## Problem

A closed, rigid gas cell at $T_0$ = 300 K is charged with trimethylindium (TMIn, the Lewis acid A) and tert-butylamine (the Lewis base B). Before any association their partial pressures would be $p_A^0$ = 20 Pa and $p_B^0$ = 30 Pa.

Model the contents as a uniform ideal-gas mixture with the single equilibrium

$$\mathrm{A+B\rightleftharpoons AB},\qquad K=\frac{[\mathrm{AB}]}{[\mathrm A][\mathrm B]},$$

where brackets denote molar concentrations. The model has no condensation, wall adsorption or decomposition. Take an assumed association constant $K(T_0)$ = 500 m³/mol and an assumed, temperature-independent standard internal energy of association $\Delta U^\circ$ = −60 kJ/mol. The numerical results belong to this model and are not measured properties of the two compounds. Use $R$ = 8.314 J/(mol K).

**(a)** Derive the adduct concentration $x=[\mathrm{AB}]$ in terms of $K$ and the total concentrations $a$ of acid and $b$ of base, without assuming an excess of either.

**(b)** Find $x$, the free concentrations, the bound fraction of TMIn and the cell pressure at $T_0$.

**(c)** Find the error made by setting the free amine concentration equal to $b$.

**(d)** What amine charge binds a fraction $f$ = 0.95 of the same TMIn charge at $T_0$?

**(e)** With the original charges, at what temperature is half of the TMIn bound, and what is the pressure then?

## Solution

### (a) Adduct concentration

Each adduct molecule contains one A and one B, so $[\mathrm A]=a-x$ and $[\mathrm B]=b-x$. The law of mass action becomes

$$x=K(a-x)(b-x). \tag{1}$$

Divide by $K$ and collect terms:

$$g(x)\equiv(a-x)(b-x)-\frac{x}{K}=x^2-sx+ab=0,\qquad s=a+b+\frac1K .$$

Since $K$ is a volume per mole, each term of $s$ is a concentration. For positive $a$, $b$ and $K$ the discriminant

$$s^2-4ab=(a-b)^2+\frac{2(a+b)}{K}+\frac{1}{K^2}$$

is positive, so there are two real roots.

No concentration can be negative, which requires $0\le x\le m$ with $m=\min(a,b)$. Now $g(0)=ab>0$ and $g(m)=-m/K<0$, while $g$ is positive at large $x$. One root therefore lies between $0$ and $m$, and the other lies above $m$. The smaller root is the physical one:

$$\boxed{x=\frac{s-\sqrt{s^2-4ab}}{2}} \tag{2}$$

As $K\to\infty$, this tends to $(a+b-|a-b|)/2=m$: the scarcer partner is fully bound.

### (b) Composition and pressure

The ideal-gas law gives the totals:

- $a=p_A^0/(RT_0)$ = 8.018 mmol/m³
- $b=p_B^0/(RT_0)$ = 12.03 mmol/m³

With $1/K$ = 2.000 mmol/m³, the quantities in (2) are

- $s$ = 22.045 mmol/m³
- $4ab$ = 385.75 mmol²/m⁶
- $\sqrt{s^2-4ab}$ = 10.013 mmol/m³

Hence **$x$ = 6.016 mmol/m³**. The free concentrations are $[\mathrm A]$ = 2.002 mmol/m³ and $[\mathrm B]$ = 6.011 mmol/m³. The bound fraction of TMIn is $x/a$ = **75.0 %**.

The three species have the combined concentration $(a-x)+(b-x)+x=a+b-x$, so

$$p=(a+b-x)RT. \tag{3}$$

At $T_0$ this gives **$p$ = 35.0 Pa**. Association lowers the pressure from $p_A^0+p_B^0$ = 50 Pa by $xRT_0$ = 15.0 Pa.

### (c) Neglect of amine depletion

Rearranging (1) gives

$$\frac{x}{a}=\frac{K(b-x)}{1+K(b-x)}.$$

Replacing the free amine concentration $b-x$ by $b$ yields the estimate

$$x_{\rm est}=a\,\frac{Kb}{1+Kb}.$$

The function $Ky/(1+Ky)$ increases with $y$, and $b>b-x$, so the estimate is too high. Here $Kb$ = 6.01 and $x_{\rm est}$ = 6.87 mmol/m³, which is **14.3 % above** the result of (2). The replacement counts as free the 50.0 % of the amine that is held in the adduct.

### (d) Amine charge for a given bound fraction

Put $x=fa$ in (1), with $0<f<1$. Cancelling $a$ gives $f=K(1-f)(b-fa)$, so

$$b=fa+\frac{f}{K(1-f)}. \tag{4}$$

The first term is the bound amine, 7.62 mmol/m³. The second is the free amine needed to maintain the equilibrium, 38 mmol/m³. Their sum is $b$ = 45.6 mmol/m³, which corresponds to a charging pressure $bRT_0$ = **114 Pa** and a ratio $b/a$ = 5.69.

The bound fraction $x/a$ rises steeply at first and then approaches complete binding only slowly, as the plot against the amine charge shows for $p_A^0$ = 20 Pa, $T_0$ = 300 K and $K$ = 500 m³/mol. It reaches 95 % only at 114 Pa, whereas in the limit $K\to\infty$ all the TMIn would already be bound at $p_B^0=p_A^0$. The estimate of part (c) lies above the exact curve and comes close to it again when the amine is in large excess.

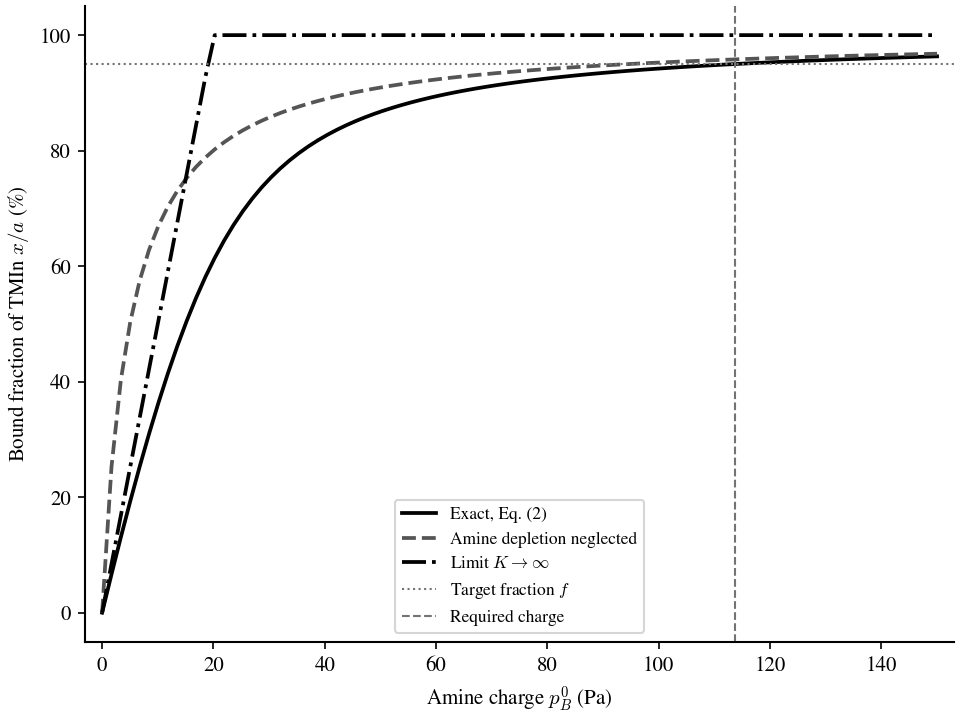

### (e) Temperature of half binding

In the closed, rigid cell, $a$ and $b$ do not change on heating. Setting $f=1/2$ in (4), which requires $b>a/2$ as is the case here, gives

$$K_{1/2}=\frac{1}{b-a/2}.$$

With the original charges, $K_{1/2}$ = 125 m³/mol.

For ideal gases, the van 't Hoff equation for a constant in concentration units is

$$\frac{1}{K}\frac{dK}{dT}=\frac{\Delta U^\circ}{RT^2}.$$

Integration from $T_0$ to $T_{1/2}$ at constant $\Delta U^\circ$ gives

$$\ln\frac{K_{1/2}}{K(T_0)}=-\frac{\Delta U^\circ}{R}\left(\frac1{T_{1/2}}-\frac1{T_0}\right),$$

and therefore

$$T_{1/2}=\left[\frac1{T_0}-\frac{R}{\Delta U^\circ}\ln\frac{K_{1/2}}{K(T_0)}\right]^{-1}.$$

The logarithm is −1.389 and $\Delta U^\circ/R$ = −7216 K, so **$T_{1/2}$ = 318.4 K**. Equation (3) with $x=a/2$ then gives $p=(b+a/2)RT_{1/2}$ = **42.5 Pa**.